Problem. The Pauli susceptibility and the Wilson ratio R_W = 1 are derived for electrons that do not interact. Locate this assumption in the derivation, find the first correction when a repulsion is included, and evaluate it for conduction-electron spin resonance in a model of sodium.

Conventions. Units are SI, and extensive quantities are taken per unit volume. The electrons form a uniform three-dimensional gas of density n in one band, E = ħ²k²/2m, without spin–orbit coupling. The field B couples to the spins alone, with Landé factor 2: an electron with moment σμ_B along the field (σ = ±1) has Zeeman energy −σμ_B B. The susceptibility is χ = μ₀M/B for B → 0. The density of states g(E) ∝ √E counts both spins. With k_F = (3π²n)^(1/3), its value at the Fermi energy E_F is

g_F = mk_F/(π²ħ²) = 3n/(2E_F).

The Fermi function is f, the reduced temperature is t = k_BT/E_F, and the low-temperature heat capacity is γT.

(a) Where the assumption enters

Without interaction, the energy of a level does not depend on which other levels are occupied. The field then shifts each spin band rigidly, so n_σ = ½n(μ + σμ_B B), where n(μ) = ∫g f dE. Expanding M = μ_B(n₊ − n₋) to first order in B gives

χ = μ₀μ_B² (∂n/∂μ)_T.  (1)

For t ≪ 1, the Sommerfeld expansion at fixed n gives μ = E_F − (π²/6)(k_BT)² g′/g. For a function h(E) that is smooth near E_F it follows that

∫h f dE = ∫₀^(E_F) h dE + (π²/6)(k_BT)² [h′ − hg′/g],  (2)

with the bracket taken at E_F. Integration by parts gives ∂n/∂μ = ∫g′f dE, so the choice h = g′ yields

χ = χ₀{1 + (π²/6)(k_BT)² [g″/g − (g′/g)²]} = χ₀(1 − π²t²/12),  (3)

where χ₀ = μ₀μ_B² g_F. For t ≫ 1, n is proportional to exp(μ/k_BT), and (1) becomes Curie's law χ = nμ₀μ_B²/(k_BT).

The choice h = Eg gives the thermal energy (π²/6)(k_BT)² g_F, hence γ₀ = π²k_B² g_F/3. The Wilson ratio, defined for T → 0, is then

R_W = π²k_B²χ/(3μ₀μ_B²γ) = 1.

The assumption has been used twice: the levels stay fixed when the gas is heated, and they stay fixed, apart from the Zeeman shift, when it is polarised. This is why the same g_F appears in χ and γ and cancels.

(b) The free energy to first order

Add a spin-independent pair repulsion with a finite, smooth Fourier transform V(q). To first order in V, the free energy at fixed T, n₊ and n₋ changes by the ideal-gas average of the interaction. By Wick's theorem this average has a direct and an exchange part. The direct part, V(0)n²/2, depends on neither temperature nor polarisation and drops out of γ and χ. The exchange part couples equal spins:

F₁ = −½ Σ_σ ∫d³k/(2π)³ ∫d³k′/(2π)³ V(|k − k′|) f_σ(k) f_σ(k′).  (4)

Varying one occupation in (4) gives the shift of that level:

W_σ(k) = −∫d³k′/(2π)³ V(|k − k′|) f_σ(k′).  (5)

The levels now depend on the occupations. Two points of the Fermi sphere at a relative angle θ are separated by q = 2k_F sin(θ/2). With ⟨…⟩ the average over solid angle, define the pure numbers

a = ½g_F⟨V⟩,  b = ½g_F⟨V cos θ⟩.

The steps below use the identity k_F²/2π² = ½g_F dE/dk, with dE/dk = ħ²k_F/m.

(c) Heat capacity

First find the slope of W at T = 0 and B = 0. Taking k − k′ as the integration variable in (5) moves the gradient onto f. That gradient points radially inward and has magnitude δ(k′ − k_F). Projection on the direction of k supplies a factor cos θ, so at k = k_F

dW/dk = (k_F²/2π²)⟨V cos θ⟩,  that is,  dW/dE = b.  (6)

Heating changes the occupations by δf. By (2), each integral of δf against a smooth function is of order T², so the part of (4) quadratic in δf is of order T⁴. The linear part is ∫gW δf dE. Equation (2) with h = gW, together with (6), gives

F₁(T) − F₁(0) = (π²/6)(k_BT)² g_F b = ½γ₀bT².

The thermal part of the total free energy is −½γT², and that of the ideal gas is −½γ₀T². Therefore

γ = γ₀(1 − b).  (7)

(d) Susceptibility and Wilson ratio

At T = 0 each spin fills a sphere of radius k_σ, with n_σ = k_σ³/6π². At fixed n and to first order in B, k_σ = k_F + σδk. In equilibrium the cost of adding an electron,

μ = ħ²k_σ²/2m + W_σ(k_σ) − σμ_B B,

is the same for both spins. For σ = +1 the change of radius contributes three terms:

• the kinetic energy rises by (dE/dk)δk;
• W is evaluated farther out, which by (6) adds b(dE/dk)δk;
• the newly filled shell adds, by (5), −(k_F²/2π²)⟨V⟩δk = −a(dE/dk)δk.

For σ = −1 all three change sign. Equal μ thus requires (1 + b − a)(dE/dk)δk = μ_B B, and

M = μ_B k_F² δk/π² = μ_B² g_F B/(1 + b − a).

Since (4) is of first order in V, the result is expanded to that order:

χ = χ₀(1 + a − b),  R_W = 1 + a.  (8)

The term b changes the spacing of the levels at the Fermi surface. It enters χ and γ alike and cancels in R_W. The term a comes from the transfer of electrons between the two spins, which heating does not produce, and it remains.

(e) Screened Coulomb repulsion

Take V(q) = e²/[ε(q² + κ²)], with background permittivity ε and an inverse screening length κ held fixed in the expansion. Define

λ = e²g_F/(4εk_F²),  s = κ²/(4k_F²),  L = ln(1 + 1/s).

The variable u = sin²(θ/2) is uniformly distributed on [0, 1]. In terms of it, g_F V = λ/(u + s) and cos θ = 1 − 2u. Integration gives

a = ½λL,  b = ½λ[(1 + 2s)L − 2],  a − b = λ(1 − sL).  (9)

Since 0 < ln(1 + x) < x for x > 0, we have 0 < a − b < λ. The first-order correction therefore raises both χ and R_W. For κ → 0, a − b tends to λ while a and b diverge logarithmically, so (7) and the result for R_W require κ > 0.

(f) Size in the spin-resonance setting

Kinetic energy and repulsion commute with the total spin S. The Hamiltonian H thus obeys [H, S₊] = 2μ_B B S₊, and a weak transverse field is absorbed at ħω = 2μ_B B whatever the strength of V. A small static transverse field tilts M, so the static transverse susceptibility equals χ. The Kramers–Kronig relation then ties χ to the absorptive part χ″:

χ = (2/π)∫₀^∞ χ″(ω) dω/ω.

The repulsion leaves the line in place and multiplies its integrated weight by 1 + a − b.

Represent sodium by a model metal with the assumed parameters n = 2.5 × 10²² cm⁻³, m = mₑ and ε = ε₀, at T = 300 K. The numbers that follow belong to this model, not to the real metal:

k_F = 9.05 nm⁻¹,  E_F = 3.12 eV,  χ₀ = 8.11 × 10⁻⁶,  λ = 0.665.

Assume for κ the Thomas–Fermi value κ_TF = (e²g_F/ε)^(1/2), which makes s = λ. Equation (9) gives a = 0.305 and b = 0.0460, so χ = 1.02 × 10⁻⁵. The table also shows the effect of halving or doubling the assumed κ.

κ/κ_TF | change of χ | change of γ | R_W
1/2 | +45 % | −20 % | 1.65
1 | +26 % | −4.6 % | 1.31
2 | +10 % | −0.56 % | 1.11

The thermal term of (3), at t = 0.00829, lowers χ by the fraction 5.66 × 10⁻⁵. In each row the interaction term is more than a thousand times larger.

The plot below follows the first-order changes of R_W, χ and γ, given by (7)–(9), as κ is varied in the sodium model at fixed λ = 0.665. As the screening weakens, the change of χ stays below its bound λ, while a and b keep growing. For strong screening b becomes small much faster than a, so γ is nearly unchanged and χ and R_W rise by almost the same fraction.

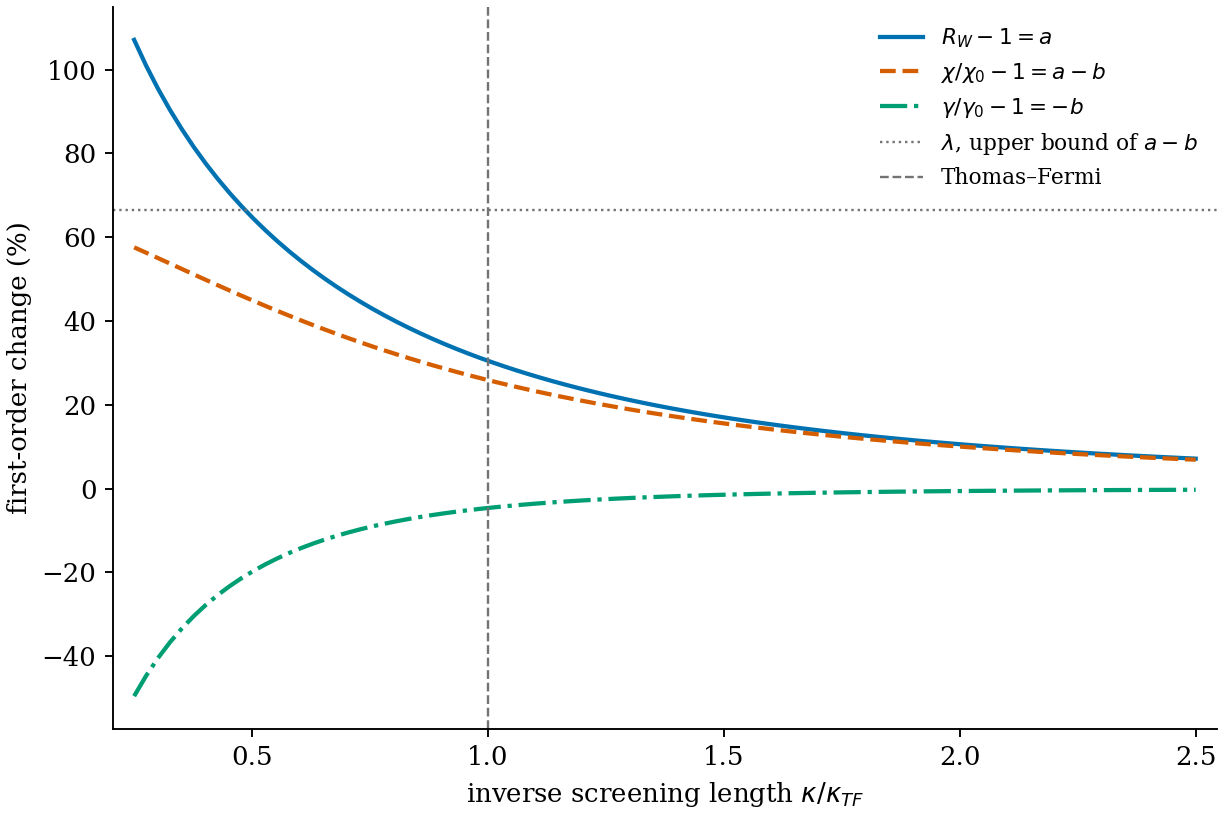

The same formulas cover a model doped semiconductor with one isotropic valley, Landé factor 2 and the assumed values n = 10²⁰ cm⁻³, m = 0.3 mₑ, ε = 12 ε₀ and κ = κ_TF. There λ = 0.105, the repulsion raises χ by 7.9 %, and R_W = 1.12. The thermal term at 300 K lowers χ by 0.80 %.

Answer. For a weak field, t ≪ 1 and a smooth spin-independent repulsion, with terms of order V², Vt² and t⁴ omitted,

χ/χ₀ = 1 + a − b − π²t²/12,  R_W = 1 + a.

In the sodium model with Thomas–Fermi screening, the first-order correction increases the weight of the resonance line by 26 % and moves the Wilson ratio from 1 to 1.31.